# Does the frost thickness limit change if radiation is absorbed below the surface?

**Question.** A cryopanel at 15 K pumps nitrogen, which builds up as frost. For the largest usable thickness I have

$$L_0=\frac{1}{q+Jh}\int_{T_c}^{T_m}\kappa(T)\,dT ,$$

where $q$ is the absorbed radiation per area, $J$ the net condensing flux of molecules, $h$ the enthalpy released per molecule, $\kappa$ the thermal conductivity of the frost, $T_c$ the panel temperature and $T_m$ the surface temperature at which the vapour pressure reaches its permitted value. The formula puts all of $q$ at the frost surface. Where does that enter, and what changes if the radiation penetrates the frost first?

---

**Answer.** It enters where the conducted heat flux is taken to be the same at every depth. If radiation is deposited over an absorption length $\delta$ that is short compared with $L_0$, the limit becomes

$$L\simeq L_0+\frac{q}{q+Jh}\,\delta .$$

The usable thickness grows. For the model frost below, the correction is 14.8 % of $L_0$.

## Where the assumption enters

Let $s$ be the depth below the frost surface, so the panel is at $s=L$. Let $F(s)$ be the conducted heat flux, positive towards the panel:

$$F(s)=-\kappa(T)\frac{dT}{ds}.$$

I keep these premises of the original formula: heat flows in one dimension, heat storage in the frost is neglected, the base of the frost is at $T_c$, and $q$, $J$ and $h$ are constant and positive. Integrating from the surface, at temperature $T_s$, to the panel gives

$$\int_{T_c}^{T_s}\kappa\,dT=\int_0^L F(s)\,ds .$$

If all the heat is released at $s=0$, then $F=q+Jh$ throughout, and the right side is $(q+Jh)L$. Setting $T_s=T_m$ gives your formula.

## Letting the radiation in

Now let $q$ be the radiative flux that enters the frost and falls off as $e^{-s/\delta}$ in a single pass. Whatever reaches the panel is absorbed there, and thermal emission by the frost is neglected. The condensation heat is still released at the surface.

The layer between the surface and depth $s$ receives $Jh$ from condensation and absorbs $q(1-e^{-s/\delta})$ from the radiation. Conduction has to carry both away:

$$F(s)=Jh+q\left(1-e^{-s/\delta}\right).$$

This flux is positive, so the surface is the hottest part of the frost and still sets the vapour pressure. Write $K=\int_{T_c}^{T_m}\kappa\,dT$. Integrating $F$ at the limit $T_s=T_m$ gives

$$K=(q+Jh)L-q\delta\left(1-e^{-L/\delta}\right).$$

The right side increases with $L$, because its derivative is $F(L)>0$. There is therefore one limiting thickness, and any thicker frost has a surface above $T_m$.

The subtracted term has a direct meaning. Energy absorbed at depth $s$ is conducted over $L-s$ instead of $L$, and energy absorbed in the panel is not conducted through the frost at all. The average distance saved is

$$\int_0^L \frac{s}{\delta}e^{-s/\delta}\,ds+L e^{-L/\delta}=\delta\left(1-e^{-L/\delta}\right).$$

## The first correction

Define the radiative share of the heat load, $f=q/(q+Jh)$. Dividing by $q+Jh$ gives

$$L=L_0+f\delta\left(1-e^{-L/\delta}\right).$$

Since $L>L_0$, replacing the bracket by 1 overestimates $L$ by an amount

$$0<L_0+f\delta-L=f\delta e^{-L/\delta}<f\delta e^{-L_0/\delta}.$$

As $\delta\to0$ at fixed $L_0$, this remainder vanishes faster than any power of $\delta$. The first correction is therefore $f\delta$, with no $\delta^2$ term after it. Relative to the original limit it is

$$\frac{f\delta}{L_0}=\frac{q\delta}{K}.$$

The condensing flux has dropped out: a larger $J$ reduces $L_0$ and the correction by the same factor.

When $\delta$ is not short, the equation can be solved with the principal branch $W_0$ of the Lambert function, defined by $W_0(z)e^{W_0(z)}=z$:

$$L=L_0+f\delta+\delta\,W_0\!\left(-f e^{-f-L_0/\delta}\right).$$

There is also a ceiling. Since $F>Jh$ at every depth below the surface, $L<K/(Jh)$, and this value is approached as $\delta\to\infty$.

## Size on the cold panel

The following numbers describe a model frost on a panel at 15 K. All parameters other than the panel temperature are assumed:

- conductivity $\kappa=A/T$, with $A=$ 0.3 W/m
- vapour pressure $p=p_0e^{-E/(k_BT)}$, with $p_0=$ 10¹⁰ Pa and $E=$ 70 meV
- permitted vapour pressure $p_m=$ 10⁻⁵ Pa
- entering radiation $q=$ 20 W/m²
- net condensing flux $J=$ 4 × 10²⁰ m⁻² s⁻¹
- enthalpy release $h=$ 160 meV per molecule
- absorption length $\delta=$ 1 mm

The permitted pressure fixes the surface temperature:

$$T_m=\frac{E}{k_B\ln(p_0/p_m)},$$

which is 23.5 K. The conductivity integral is $K=A\ln(T_m/T_c)$, or 0.135 W/m. Condensation supplies $Jh=$ 10.3 W/m², so the radiative share is $f=$ 0.661.

The original formula gives $L_0=$ 4.46 mm. The first correction adds 0.661 mm. Here is how the result depends on the assumed absorption length:

| $\delta$ (mm) | $L_0+f\delta$ (mm) | full solution $L$ (mm) |
|---:|---:|---:|
| 0.2 | 4.592 | 4.592 |
| 1 | 5.121 | 5.117 |
| 5 | 7.765 | 6.940 |

In the last row $\delta$ exceeds $L_0$, so the condition for the short-length formula is not met and the full solution is the one to use. The ceiling $K/(Jh)$ is 13.2 mm.

The full solution starts out along the straight line $L_0+f\delta$, then bends away and stays below the ceiling, which the straight line crosses. Both limiting thicknesses are plotted against the absorption length $\delta$, with the panel at 15 K, $q=$ 20 W/m², $J=$ 4 × 10²⁰ m⁻² s⁻¹ and the other parameters of the model frost held fixed.

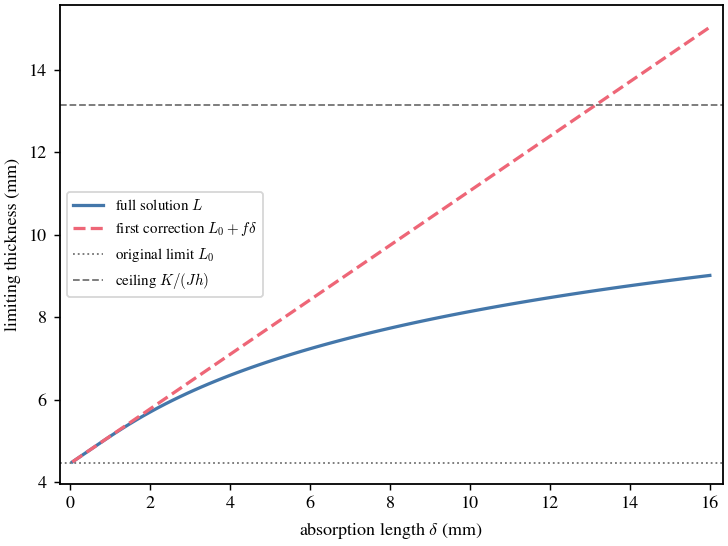

## What it means for the pressure

Suppose you stop at the original limit $L_0$, while the radiation really is absorbed over $\delta=$ 1 mm. For $\kappa=A/T$, the surface temperature is then

$$T_s=T_c\exp\!\left[\frac{K-q\delta(1-e^{-L_0/\delta})}{A}\right],$$

or 22.0 K instead of 23.5 K. The vapour pressure at that temperature is 9.51 × 10⁻⁷ Pa, so the permitted pressure is 10.5 times larger. The exponential vapour pressure law turns the small temperature difference into this pressure margin.

The refrigerator gains nothing. The panel receives $F(L)$ by conduction and $qe^{-L/\delta}$ as radiation, and these add up to $q+Jh$ for every $\delta$. Penetration changes the path of the heat through the frost, and hence the surface temperature, but leaves the total heat load unchanged.